# Rigid levels in a biased double well

## Statement

One electron occupies two coupled wells whose centres lie at $z=-d/2$ (left) and $z=+d/2$ (right). The field has magnitude $F$ and points along $-z$, so the potential energy is $-eFz$ with $e>0$. At $F=0$ the right level lies $\delta_0$ above the left one, and $\Delta>0$ is the splitting at resonance. With

$$\varepsilon=eFd-\delta_0,\qquad S=\sqrt{\varepsilon^2+\Delta^2},$$

the two-level results are

$$E_\pm=\bar E\pm\tfrac12 S,\qquad P_{L,\pm}=\tfrac12\left(1\pm\frac{\varepsilon}{S}\right),$$

$$\langle z\rangle_\pm=\mp\frac d2\frac{\varepsilon}{S},\qquad |\langle +|z|-\rangle|=\frac d2\frac{\Delta}{S}.$$

Here $\bar E$ is the mean of the two well levels and $P_{L,\pm}$ is the left-well weight. At resonance, an electron started in one well oscillates between the wells with period $h/\Delta$.

**Assumption examined.** Each well's wavefunction is rigid: the field moves its level linearly and does not polarise it.

**First correction.** Let the wells have widths $L_L>L_R$, hard-wall ground levels $W_i=\pi^2\hbar^2/(2mL_i^2)$ and a common mass $m$, so that $\delta_0=W_R-W_L$. Polarisation replaces $\varepsilon$ by $\varepsilon-\eta$, where

$$\eta=\kappa e^2F^2\left(\frac{L_L^2}{W_L}-\frac{L_R^2}{W_R}\right),\qquad \kappa=\frac{15-\pi^2}{48\pi^2}.$$

The resonance moves from $F_0=\delta_0/(ed)$ to $F_0(1+\rho)$, to first order in

$$\rho=\frac{\eta(F_0)}{\delta_0}=\kappa\,\frac{(L_L^2-L_R^2)^2(L_L^2+L_R^2)}{L_L^2L_R^2d^2}.$$

The mass cancels from $\rho$.

**Premises of the correction.** The polarisation is taken to second order in the field, and the coupling between the polarised ground states is held at its field-independent value.

## Where the assumption enters

In the orthonormal basis $|L\rangle,|R\rangle$,

$$H=\bar E+\frac12\begin{pmatrix}\varepsilon&-\Delta\\-\Delta&-\varepsilon\end{pmatrix},\qquad z=\frac d2\begin{pmatrix}-1&0\\0&1\end{pmatrix}.$$

The traceless part of $H$ squares to $S^2/4$, which gives $E_\pm$. The projectors on the eigenstates are

$$\Pi_\pm=\frac12\left[1\pm\frac{2(H-\bar E)}{S}\right].$$

Their left diagonal elements are the weights $P_{L,\pm}$, and $\mathrm{Tr}(\Pi_\pm z)$ gives $\langle z\rangle_\pm$. Since $z^2=d^2/4$, the squared transition element is $d^2/4-\langle z\rangle_\pm^2=(d\Delta/2S)^2$. At $\varepsilon=0$ the probability of remaining in the initial well is $\cos^2(\Delta t/2\hbar)$, whose period is $h/\Delta$.

Rigidity enters through the diagonal of $H$: $\varepsilon$ is linear in $F$ because the mean position in each well is fixed at $\mp d/2$.

## Derivation of the correction

For one well, measure position from its centre as $u=z'/L$ and energy in units of $W$. The perturbation is $-fu$ with $f=eFL/W$, and the unperturbed ground state is $\psi_0=\sqrt2\cos\pi u$ on $|u|\le\tfrac12$. Its first-order change $f\phi$ obeys

$$\left(-\frac{1}{\pi^2}\frac{d^2}{du^2}-1\right)\phi=u\,\psi_0,\qquad \phi(\pm\tfrac12)=0.$$

The solution orthogonal to $\psi_0$ is

$$\phi=\sqrt2\left[-\frac u4\cos\pi u+\frac{\pi}{16}(1-4u^2)\sin\pi u\right].$$

The first-order energy vanishes by parity. The second-order energy is

$$-f^2\int_{-1/2}^{1/2}\psi_0\,u\,\phi\,du=-\kappa f^2.$$

Each level therefore drops by $\kappa e^2F^2L_i^2/W_i$, which scales as $L_i^4$. The wider left well drops more, and the difference of the two drops is $\eta$.

Setting $eFd-\delta_0-\eta(F)=0$ and evaluating $\eta$ at $F_0$ gives the shifted resonance. Inserting $W_i\propto L_i^{-2}$ gives the geometric form of $\rho$.

The dipole follows from the Hellmann–Feynman theorem, $-e\langle z\rangle=dE/dF$. Each well's charge moves towards $+z$ by $s_i=2\kappa eFL_i^2/W_i$, so that

$$\langle z\rangle_\pm=\frac{s_L+s_R}{2}\mp\frac{d-s_L+s_R}{2}\,\frac{\varepsilon-\eta}{\sqrt{(\varepsilon-\eta)^2+\Delta^2}}.$$

## Size in a Ge/SiGe modulator model

The model takes these assumed parameters: electron mass 0.04 $m_e$, Ge well widths 14 nm and 10 nm, a SiGe barrier of 4 nm, and $\Delta=$ 2 meV. The centre distance is $d=(L_L+L_R)/2+b$, with $b$ the barrier thickness.

| Quantity | Value |
|---|---|
| $d$ | 16.0 nm |
| $\delta_0$ | 46.0 meV |
| $F_0$ | 2.88 × 10⁶ V/m |
| $\eta(F_0)$ | 0.271 meV |
| $\rho$ | 0.589 % |
| $\eta(F_0)/\Delta$ | 13.6 % |

The resonance field moves by less than one percent, yet the detuning error exceeds a tenth of the anticrossing gap. At $F_0$ the rigid model gives the upper state a left-well weight of one half and a mean position of zero. The corrected values are 0.433 and 1.22 nm.

In this model, polarisation hardly changes the bias needed for resonance, but it visibly unbalances the charge at the uncorrected bias. At the corrected resonance the oscillation period remains $h/\Delta$, because $\Delta$ was held fixed.

The corrected curve runs below the rigid one and reaches one half at a slightly higher field. Both show the left-well weight $P_{L,+}$ of the upper state against $F/F_0$, the rigid one with detuning $\varepsilon$ and the corrected one with $\varepsilon-\eta$. The well widths are fixed at 14 nm and 10 nm, the barrier at 4 nm, the mass at 0.04 $m_e$ and $\Delta$ at 2 meV.

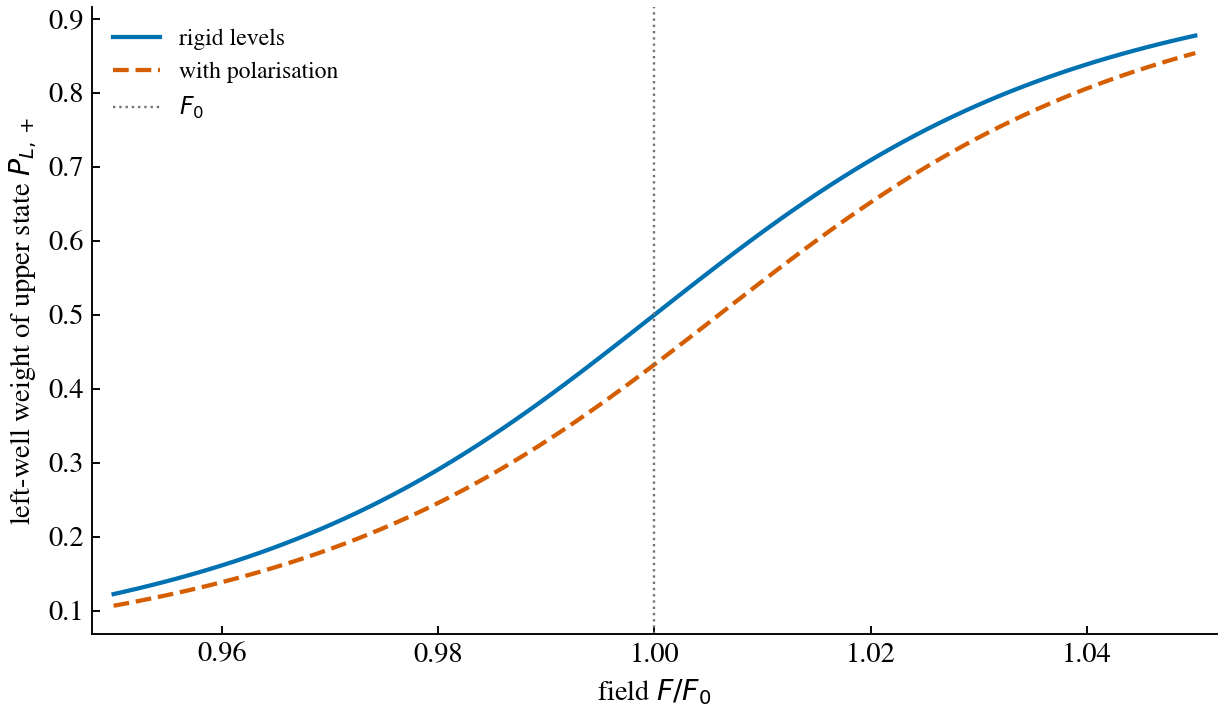

